Peak field at the pillar ends of a balanced superjunction

Premises and conventions

I take a two-dimensional drift region between two planar electrodes, the anode at y = 0 and the cathode at y = L. It is filled with alternating n-type and p-type pillars that run from one electrode to the other, and w is the full width of one pillar. The pattern repeats without end in x, and nothing depends on the third coordinate. I put x = 0 on the centre line of an n pillar, so its junctions lie at x = ±w/2 and the period is 2w.

I make four assumptions.

(a) The pillars are balanced: the donor density in the n pillars and the acceptor density in the p pillars have the same uniform value N, and the junctions are abrupt.

(b) The pillars are fully depleted and the dopants fully ionised. With q the elementary charge, the charge density ρ is +qN in the n pillars and −qN in the p pillars.

(c) The permittivity ε is uniform, isotropic and independent of the field.

(d) The electrodes are equipotentials, with potential φ = 0 at the anode and φ = V > 0 at the cathode. V is the whole electrostatic potential difference, including any built-in part.

The field is E = −∇φ. I write F = ∂φ/∂y for its component directed from cathode to anode, Eₓ = −∂φ/∂x for its lateral component, and E₀ = V/L.

Step 1. Separating the voltage from the charge

Poisson's equation is ∇²φ = −ρ/ε. I write

φ = E₀y + ψ(x, y).   (1)

The first term has zero Laplacian and meets both electrode conditions, so ψ must satisfy

∇²ψ = −ρ/ε,   ψ(x, 0) = ψ(x, L) = 0.   (2)

Two periodic solutions of (2) differ by a harmonic function that vanishes on both electrodes, and the maximum principle makes that difference zero. The solution is therefore unique, and it does not depend on V.

Step 2. Expanding the charge

The charge density is even in x and has period 2w, and balance makes its mean zero. It is thus a cosine series without a constant term, with wave numbers kₙ = nπ/w. The coefficients are

ρₙ = (2/w) ∫ ρ cos(kₙx) dx, taken from 0 to w.

The interval from 0 to w/2, where ρ = +qN, contributes (2qN/nπ) sin(nπ/2). The interval from w/2 to w, where ρ = −qN, contributes the same amount. Even n drop out, and for odd n

ρₙ = 4qN sₙ/(nπ),   (3)

where sₙ = sin(nπ/2) takes the values +1, −1, +1, … for n = 1, 3, 5, … Every sum below runs over these odd n.

Step 3. Solving for each harmonic

I put ψ = Σ aₙ(y) cos(kₙx) into (2) and compare coefficients:

aₙ″ − kₙ²aₙ = −ρₙ/ε,   aₙ(0) = aₙ(L) = 0.

A particular solution is the constant ρₙ/(εkₙ²). The boundary conditions are symmetric about y = L/2, so I add the homogeneous solution cosh[kₙ(y − L/2)] with the weight that cancels this constant at both ends. The result is

ψ = Σ [ρₙ/(εkₙ²)] gₙ(y) cos(kₙx),   (4)

gₙ(y) = 1 − cosh[kₙ(y − L/2)]/cosh(kₙL/2).

Between the electrodes 0 ≤ gₙ < 1, and gₙ is largest at y = L/2.

Differentiating (4) brings down one factor kₙ. By (3), ρₙ/(εkₙ) = Asₙ/n², where I define the field scale

A = 4qNw/(π²ε).

The two field components are then

F = E₀ + A Σ (sₙ/n²) cos(kₙx) sinh[kₙ(L/2 − y)]/cosh(kₙL/2),   (5)

Eₓ = A Σ (sₙ/n²) gₙ(y) sin(kₙx).   (6)

Each term is bounded in magnitude by A/n². Both series therefore converge uniformly, which justifies the termwise differentiation and shows that the field is continuous up to the electrodes and across the junctions.

Step 4. The field on the electrodes

On the electrodes gₙ = 0, so Eₓ vanishes and the field magnitude is |F|. With λ = πL/(2w), equation (5) gives

F(x, 0) = E₀ + D(x),   F(x, L) = E₀ − D(x),

D(x) = A Σ (sₙ/n²) tanh(nλ) cos(kₙx).   (7)

A shift of x by w reverses every cosine, so D(x + w) = −D(x), and it is enough to study D over one n pillar.

The terms of (7) alternate in sign, so I locate the maximum with a second expansion. At x = ±w/2 every cos(kₙx) is zero. Hence ψ vanishes on all four sides of the n pillar and obeys ∇²ψ = −qN/ε inside. On 0 < y < L the constant 1 has the sine series (4/π) Σ sin(nπy/L)/n. Repeating Step 3 with the roles of x and y exchanged, I find for |x| ≤ w/2

ψ = [4qNL²/(π³ε)] Σ bₙ(x) sin(nπy/L)/n³,

bₙ(x) = 1 − cosh(nπx/L)/cosh(nπw/(2L)).

By uniqueness this is the same function as (4). Its y derivative at the anode is

D(x) = [4qNL/(π²ε)] Σ bₙ(x)/n².   (8)

Every bₙ is positive inside the pillar, is largest at x = 0 and falls to zero at the junctions. The same then holds for D, whatever the ratio L/w. I call its maximum ΔE = D(0); its minimum is −ΔE, on the centre line of a p pillar.

The largest electrode field is consequently

Eₘₐₓ = E₀ + ΔE,   ΔE = A Σ (sₙ/n²) tanh(nλ).   (9)

It is reached at the centre of each n pillar on the anode and at the centre of each p pillar on the cathode. At the opposite end of each of these centre lines F takes its smallest electrode value, E₀ − ΔE.

Step 5. Long pillars

As L/w grows, each tanh(nλ) tends to 1. The bound 1/n² on the terms lets me take the limit inside the sum, which becomes the defining series of Catalan's constant,

G = 1 − 1/3² + 1/5² − 1/7² + … = 0.9160.

To bound the effect of finite length I subtract:

G − ΔE/A = Σ sₙ [1 − tanh(nλ)]/n².

This series alternates and its terms decrease in magnitude, so its sum lies between zero and its first term. That term is 1 − tanh λ = 2/[exp(2λ) + 1], which gives

0 < G − ΔE/A < 2 exp(−πL/w).   (10)

For long pillars, under assumptions (a) to (d), I therefore obtain

Eₘₐₓ = V/L + 4GqNw/(π²ε),   (11)

and this exceeds the finite-length value (9) by less than A times the upper bound in (10). The excess over V/L in (11) is proportional to the dopant dose Nw of a pillar and is independent of V and L. Lengthening the pillars at fixed V/L thus does not remove it.

Step 6. Comparison with the lateral junction field

On the junction x = w/2 I have sin(kₙx) = sₙ and cos(kₙx) = 0. Equations (5) and (6) reduce to

F = E₀,   Eₓ = A Σ gₙ(y)/n².

Since Σ 1/n² = π²/8 and gₙ < 1, the lateral field on the junction is bounded by

Eⱼ = π²A/8 = qNw/(2ε).   (12)

At mid-length gₙ = 1 − 1/cosh(nλ), so there Eₓ falls short of Eⱼ by a fraction smaller than 1/cosh λ. For long pillars Eⱼ is therefore the lateral junction field at mid-length, and by (12) it equals the charge per unit area of half a pillar, qNw/2, divided by ε.

Dividing the long-pillar excess GA by (12) cancels N, w and ε:

ΔE/Eⱼ = 8G/π² = 0.742.   (13)

The peak field can then be written Eₘₐₓ = V/L + 0.742 Eⱼ.

Step 7. The voltage range and the interior field

Inside one pillar ρ is constant. Differentiating Poisson's equation there shows that F and Eₓ are harmonic, so F takes its minimum on the boundary of the pillar. On the junctions F = E₀, and on the electrodes F ≥ E₀ − ΔE. It follows that F is positive everywhere if

V > LΔE.   (14)

The potential then rises monotonically from anode to cathode along every line of constant x, and it has no well for electrons or holes. If instead V < LΔE, F is negative at the cathode end of an n pillar. The potential then has an interior maximum above V, which is a well for electrons. I accordingly apply the depletion assumption (b) in the range (14).

To compare the electrode peak with the field elsewhere, I use the harmonicity of both components once more:

∇²|E|² = 2|∇F|² + 2|∇Eₓ|² ≥ 0.

So |E|² is subharmonic in each pillar and reaches its maximum on an electrode or on a junction. On a junction Step 6 gives |E|² ≤ E₀² + Eⱼ². At the electrode peak, (14) gives

Eₘₐₓ² = E₀² + 2E₀ΔE + ΔE² > E₀² + 3ΔE².

The electrode peak is thus the larger whenever ΔE/Eⱼ > 1/√3 = 0.577. For L ≥ w, (10) and (12) give

ΔE/Eⱼ > (8/π²)[G − 2 exp(−π)] = 0.672,

which meets this condition. For L ≥ w and in the range (14), Eₘₐₓ is therefore the largest field in the whole drift region.

Numerical illustration

I take a model semiconductor with pillars of width w = 5 µm and length L = 60 µm at V = 9 kV. I assume an isotropic relative permittivity of 10 and a doping N = 2 × 10¹⁶ cm⁻³, so the fields below are those of this model.

The aspect ratio is L/w = 12. By (10), using the long-pillar form changes ΔE by a fraction below 9.3 × 10⁻¹⁷, and I use (11).

The mean axial field is E₀ = 1.50 MV/cm, and the lateral junction field (12) is Eⱼ = 0.905 MV/cm. The excess at the pillar ends is ΔE = 0.672 MV/cm. Condition (14) requires V > 4.03 kV, which the chosen voltage satisfies, and the smallest axial field is E₀ − ΔE = 0.828 MV/cm. On the junctions the field magnitude does not exceed √(E₀² + Eⱼ²) = 1.75 MV/cm.

The largest field in the drift region, at the anode end of each n-pillar centre line and the cathode end of each p-pillar centre line, is

Eₘₐₓ = 2.17 MV/cm,

which is 44.8 percent above V/L.

The field on the pillar centre lines stays close to E₀ over most of the length and departs from it only within about one pillar width of the electrodes, rising to Eₘₐₓ at one end and falling to E₀ − ΔE at the other. The curves show |E| from (5) and (6) along the two centre lines and along a junction, for w = 5 µm, L = 60 µm, V = 9 kV and the doping and permittivity above. On the junction the lateral field lifts the magnitude from E₀ at the electrodes to a plateau of 1.75 MV/cm, which remains below the peak of 2.17 MV/cm at the pillar ends.

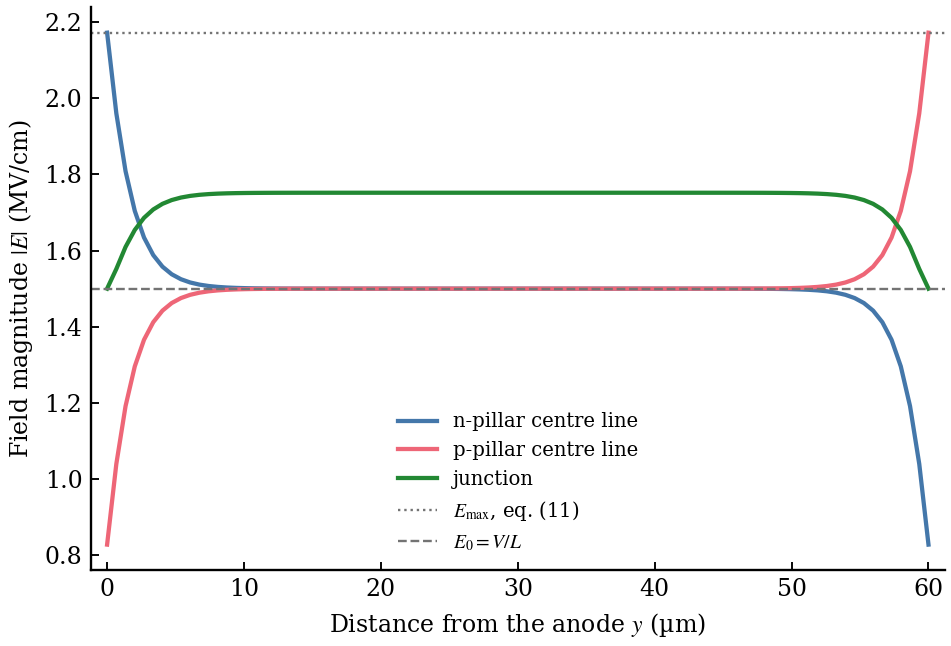

